# Residual point-defect concentration after recombination

## 1. Model and setting

A crystal is pulled from its melt. Vacancies (V) and self-interstitials (I) enter at the interface and recombine in pairs as the crystal cools. Wanted: the concentration left afterwards, along a section grown during a pull-rate ramp. Section 2 is a **wrong** attempt; Sections 3 to 6 expose and mend it.

**Conventions**

- $z\ge 0$ is the distance from the interface into the crystal; a prime means $d/dz$.
- The interface is at rest. The crystal moves towards $+z$ at the pull rate $v>0$.
- $G>0$ is the magnitude of the temperature gradient in the crystal at the interface, and $x=v/G$.
- $C_{Ve}$ and $C_{Ie}$ are the equilibrium concentrations at the melting point $T_m$, and $\Delta_e=C_{Ve}-C_{Ie}$.
- $\Delta=C_V-C_I$, with limit $\Delta_\infty$ far from the interface. Positive means vacancies, negative means self-interstitials.

**Premises**

- **P1.** The state is steady and one-dimensional. As $z\to\infty$ the concentrations tend to finite limits and their gradients to zero.
- **P2.** The temperature follows $1/T=1/T_m+Gz/T_m^2$.
- **P3.** For $j=V,I$ the equilibrium concentration is $C_j^{\rm eq}(T)=C_{je}\exp[-(E_j/k_B)(1/T-1/T_m)]$, with formation energy $E_j$. At the interface, $C_j(0)=C_{je}$.
- **P4.** Defects move with the crystal and diffuse with constant diffusivities $D_V$ and $D_I$. They recombine and form in pairs. The model has no other sinks, no clustering and no drift in the temperature gradient.
- **P5.** Recombination is fast: $C_VC_I=C_V^{\rm eq}C_I^{\rm eq}$ at each $z$.
- **P6.** $\Delta_e>0$ and $Q\equiv D_IC_{Ie}-D_VC_{Ve}>0$.

P2, P3 and P5 give

$$C_VC_I=C_{Ve}C_{Ie}\,e^{-2z/\ell},\qquad \ell=\frac{k_BT_m^2}{EG},\qquad E=\frac{E_V+E_I}{2}.\tag{1}$$

Neither species survives at the critical ratio, derived in Section 5:

$$x_{cr}=\frac{E\,Q}{k_BT_m^2\,\Delta_e},\qquad v_{cr}=Gx_{cr}.\tag{2}$$

**Model crystal.** It stands for a silicon-like material. All parameters in the table are assumed, so every numerical result is the model's.

| Assumed parameter | Vacancy | Self-interstitial |
|---|---|---|
| Equilibrium concentration at $T_m$ (cm⁻³) | 6 × 10¹⁴ | 5 × 10¹⁴ |
| Diffusivity (cm²/s) | 4 × 10⁻⁵ | 4 × 10⁻⁴ |
| Formation energy (eV) | 3.8 | 4.2 |

The melting point is assumed to be 1700 K.

**Ramp.** Let $y$ be the length grown since the ramp began. Over a section of length $L$ = 600 mm the pull rate falls linearly from $v_1$ = 0.012 mm/s to $v_2$ = 0.006 mm/s, at fixed $G$ = 3 K/mm:

$$v(y)=v_1-(v_1-v_2)\frac{y}{L}.\tag{3}$$

*Quasi-steady approximation:* each slice keeps the steady-state residual that belongs to the pull rate at which it solidified.

Equations (1) and (2) give $\ell$ = 20.8 mm, $x_{cr}$ = 0.00283 mm²/(K s) and $v_{cr}$ = 0.00848 mm/s. Since $v_2<v_{cr}<v_1$, the ramp passes through the critical ratio, at

$$y_{cr}=L\,\frac{v_1-v_{cr}}{v_1-v_2},\tag{4}$$

which is 352 mm.

## 2. Wrong attempt

**This argument contains a false line, and its answer is wrong.**

**W1.** At the interface both species are in equilibrium, and vacancies are the more numerous: $C_{Ve}>C_{Ie}$.

**W2.** By (1) the product $C_VC_I$ tends to zero. At most one species survives.

**W3.** For $x>x_{cr}$ the survivors are vacancies. In the ramp this is the stretch $0\le y<y_{cr}$.

**W4.** The vacancies entered at the concentration $C_{Ve}$, and the model has no surfaces or dislocations to absorb them. So the surviving concentration is

$$C_V(\infty)=C_{Ve}\qquad\text{(wrong)}.$$

**W5.** The stretch therefore carries a flat vacancy concentration of 6 × 10¹⁴ cm⁻³. The number of vacancies per unit cross-section is

$$N_{\rm wrong}=C_{Ve}\,y_{cr}\qquad\text{(wrong)},$$

or 2.11 × 10¹⁶ cm⁻².

## 3. The symptom

**The pair count does not balance.** In the attempt the interstitials vanish, yet the vacancy concentration ends where it began. Each recombination event takes one defect of each kind.

To make this a test, let both diffusivities shrink to zero by a common factor. Then $x_{cr}\to0$ by (2), so W3 and W4 apply at any pull rate and still predict $C_{Ve}$.

In this limit each slice is a closed box carried along by the crystal. Pair reactions leave its difference unchanged: $C_V-C_I=\Delta_e$ at each $z$. Insert $C_I=C_V-\Delta_e$ in (1) and take the positive root:

$$C_V(z)=\frac{\Delta_e}{2}+\sqrt{\frac{\Delta_e^2}{4}+C_{Ve}C_{Ie}\,e^{-2z/\ell}}.\tag{5}$$

This starts at $C_{Ve}$ and tends to $\Delta_e$ = 1.00 × 10¹⁴ cm⁻³. The attempt exceeds it by the factor $C_{Ve}/\Delta_e$ = 6.0. It fails a case that can be solved outright.

**The ramp leaves no trace.** The attempt gives the same concentration at the start of the ramp as immediately before $y_{cr}$. At $y_{cr}$ itself the residual is zero. The predicted profile thus jumps by the whole of $C_{Ve}$ for an arbitrarily small change of pull rate.

## 4. The faulty line

The fault is **W4**. It takes a boundary value at $z=0$ for the limit at $z\to\infty$. Absence of other sinks does not mean absence of loss: recombination is itself a sink for vacancies.

Let $R$ be the net number of pairs recombining per unit volume and time. By P1 and P4 the fluxes obey

$$J_j=vC_j-D_jC_j',\qquad J_V'=J_I'=-R.\tag{6}$$

Integrate the vacancy equation from the interface to infinity:

$$vC_V(\infty)=vC_{Ve}-D_VC_V'(0)-\int_0^\infty R\,dz.\tag{7}$$

W4 keeps the first term on the right and drops the other two. When no interstitials survive, the interstitial equation fixes the integral:

$$\int_0^\infty R\,dz=vC_{Ie}-D_IC_I'(0).$$

Each interstitial that enters, whether carried in or diffusing in, costs one vacancy. W1 and W2 stand, W3 is recovered below, and W5 inherits the fault.

## 5. Mended derivation

**Step 1: find the conserved quantity.** Subtract the two balances in (6). The rate $R$ cancels, so

$$J\equiv J_V-J_I=v\Delta-D_VC_V'+D_IC_I'\tag{8}$$

is independent of $z$.

**Step 2: evaluate it far from the interface.** The gradients vanish by P1, which leaves

$$J=v\,\Delta_\infty.\tag{9}$$

The product $C_VC_I$ vanishes there too. For $\Delta_\infty>0$ the residue is vacancies at concentration $\Delta_\infty$. For $\Delta_\infty<0$ it is self-interstitials at concentration $-\Delta_\infty$.

**Step 3: solve the critical case.** Try

$$C_V=C_{Ve}\,e^{-z/\ell},\qquad C_I=C_{Ie}\,e^{-z/\ell}.$$

These profiles meet the interface values and satisfy (1). In (8) they give

$$J=\left(v\Delta_e-\frac{Q}{\ell}\right)e^{-z/\ell}.$$

A constant $J$ requires the bracket to vanish. The profiles therefore solve the model at $v_{cr}=Q/(\ell\Delta_e)$, with $J=0$ and $\Delta_\infty=0$. Inserting $\ell$ from (1) and dividing by $G$ gives (2). By P6, $x_{cr}$ is positive.

**Step 4: fix the interface gradients away from the critical case.** Differentiating (1) at $z=0$ fixes the sum of the logarithmic slopes:

$$\frac{C_V'(0)}{C_{Ve}}+\frac{C_I'(0)}{C_{Ie}}=-\frac{2}{\ell}.$$

In the critical case the two terms are equal.

*Gradient approximation:* in place of solving for the profiles at $v\ne v_{cr}$, keep this critical-case form,

$$C_V'(0)=-\frac{C_{Ve}}{\ell},\qquad C_I'(0)=-\frac{C_{Ie}}{\ell}.\tag{10}$$

**Step 5: evaluate the flux at the interface.** Equations (8) and (10) give

$$J=v\Delta_e-\frac{Q}{\ell}=\Delta_e\,(v-v_{cr}).\tag{11}$$

The term $v\Delta_e$ is the excess of vacancies carried in by the moving crystal; it is proportional to $v$. The term $Q/\ell$ is the excess of interstitials diffusing in; it is proportional to $G$.

**Step 6: equate the two values of the flux.** From (9) and (11), with $v_{cr}/v=x_{cr}/x$,

$$\boxed{\;\Delta_\infty=(C_V-C_I)_{z\to\infty}=(C_{Ve}-C_{Ie})\left(1-\frac{x_{cr}}{x}\right)\;}\tag{12}$$

This holds under P1 to P6 and the gradient approximation.

**Checks against the symptom**

- For $x/x_{cr}\to\infty$, (12) tends to $\Delta_e$, the closed-box limit of (5).
- At $x=x_{cr}$ it passes continuously through zero.
- It gives vacancies for $x>x_{cr}$, which is W3, and self-interstitials for $x<x_{cr}$.

**W4 also fails without the gradient approximation.** Put $\Phi=D_VC_V-D_IC_I$, so that (8) reads $\Phi'=v\Delta-J$. Suppose W4 were true. Then $J=vC_{Ve}$ and $\Phi(\infty)=D_VC_{Ve}>\Phi(0)$.

By (1), $C_V>C_{Ve}$ forces $C_I<C_{Ie}$ and hence $\Phi>\Phi(0)$. So wherever $\Phi\le\Phi(0)$ we have $C_V\le C_{Ve}$, and there

$$\Phi'=v\,(C_V-C_I-C_{Ve})<0.$$

Starting from $\Phi(0)$, the function $\Phi$ cannot rise above that value. This contradicts $\Phi(\infty)>\Phi(0)$. No pull rate makes W4 true in this model.

## 6. Size of the error in the ramp

**Local error.** For $x>x_{cr}$, (12) gives the excess and the ratio

$$C_{Ve}-\Delta_\infty=C_{Ie}+\Delta_e\frac{x_{cr}}{x},\qquad \frac{C_{Ve}}{\Delta_\infty}=\frac{C_{Ve}}{\Delta_e}\cdot\frac{x}{x-x_{cr}}.\tag{13}$$

The excess has two parts, shown here at the start of the ramp:

- vacancies lost to the interstitials carried in with the crystal, 5 × 10¹⁴ cm⁻³;
- vacancies lost to the net diffusive inflow of interstitials, 7.07 × 10¹³ cm⁻³.

The ratio exceeds $C_{Ve}/\Delta_e$ throughout the vacancy stretch and diverges as $x\to x_{cr}$. Subtracting $C_{Ie}$ is not a complete repair: the estimate $\Delta_e$ is still too large by $x/(x-x_{cr})$, a factor of 3.41 at $y=0$.

**Profile.** Combine (3) and (12) in the quasi-steady approximation:

| $y$ (mm) | $v$ (mm/s) | $x/x_{cr}$ | $\Delta_\infty$ (cm⁻³) | Survivor | Wrong value / mended value |
|---|---|---|---|---|---|
| 0 | 0.012 | 1.42 | 2.93 × 10¹³ | V | 20.5 |
| 100 | 0.011 | 1.30 | 2.29 × 10¹³ | V | 26.2 |
| 200 | 0.010 | 1.18 | 1.52 × 10¹³ | V | 39.5 |
| 300 | 0.009 | 1.06 | 5.77 × 10¹² | V | 104 |
| 400 | 0.008 | 0.943 | −6.01 × 10¹² | I | – |
| 600 | 0.006 | 0.708 | −4.13 × 10¹³ | I | – |

The attempt makes no prediction for the last two rows. Carried beyond $y_{cr}$, W4 would give the wrong species as well.

**Vacancy inventory.** Integrate (12) over the vacancy stretch, using $dy=-L\,dv/(v_1-v_2)$:

$$N_V=\int_0^{y_{cr}}\Delta_\infty\,dy=\frac{\Delta_eL}{v_1-v_2}\left[v_1-v_{cr}-v_{cr}\ln\frac{v_1}{v_{cr}}\right].\tag{14}$$

This is 5.76 × 10¹⁴ cm⁻², against the wrong 2.11 × 10¹⁶ cm⁻². The attempt overcounts by a factor of 36.7.

**Low-residual band.** Take an assumed tolerance $C_*$ = 10¹³ cm⁻³ for either species, and put $\eta=C_*/\Delta_e<1$. By (12), $|\Delta_\infty|<C_*$ is equivalent to

$$\frac{v_{cr}}{1+\eta}<v<\frac{v_{cr}}{1-\eta}.\tag{15}$$

The pull rate must lie between 0.00771 and 0.00942 mm/s. By (3) the band runs from $y$ = 258 mm to $y$ = 429 mm.

Its vacancy side, which ends at $y_{cr}$, is 94 mm long. The attempt assigns that piece 60 times the tolerance and rejects all of it; by (12) all of it is within tolerance.

Where along the ramp does the residual meet the tolerance, and how far off is the attempt? The plot shows $|\Delta_\infty|$ from (3) and (12) on a logarithmic axis, at fixed $G$ = 3 K/mm, with vacancies surviving to the left of $y_{cr}$ and self-interstitials to the right. The curve falls to zero at $y_{cr}$ and lies below $C_*$ between 258 and 429 mm, whereas the wrong value $C_{Ve}$ stands above it by a factor of 20.5 or more over the whole vacancy stretch.

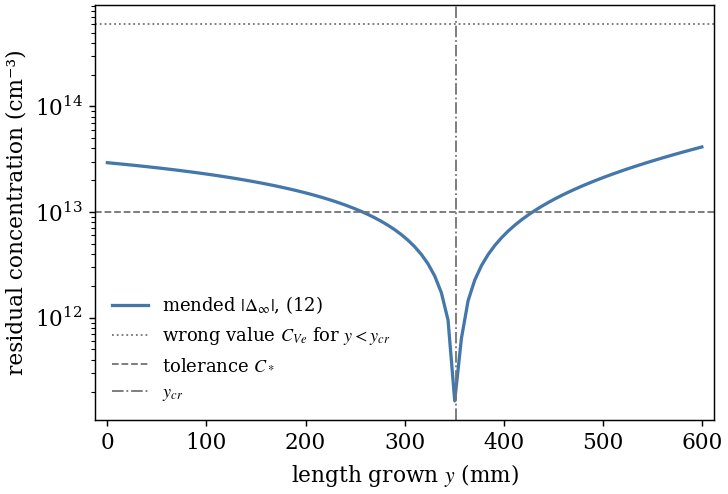

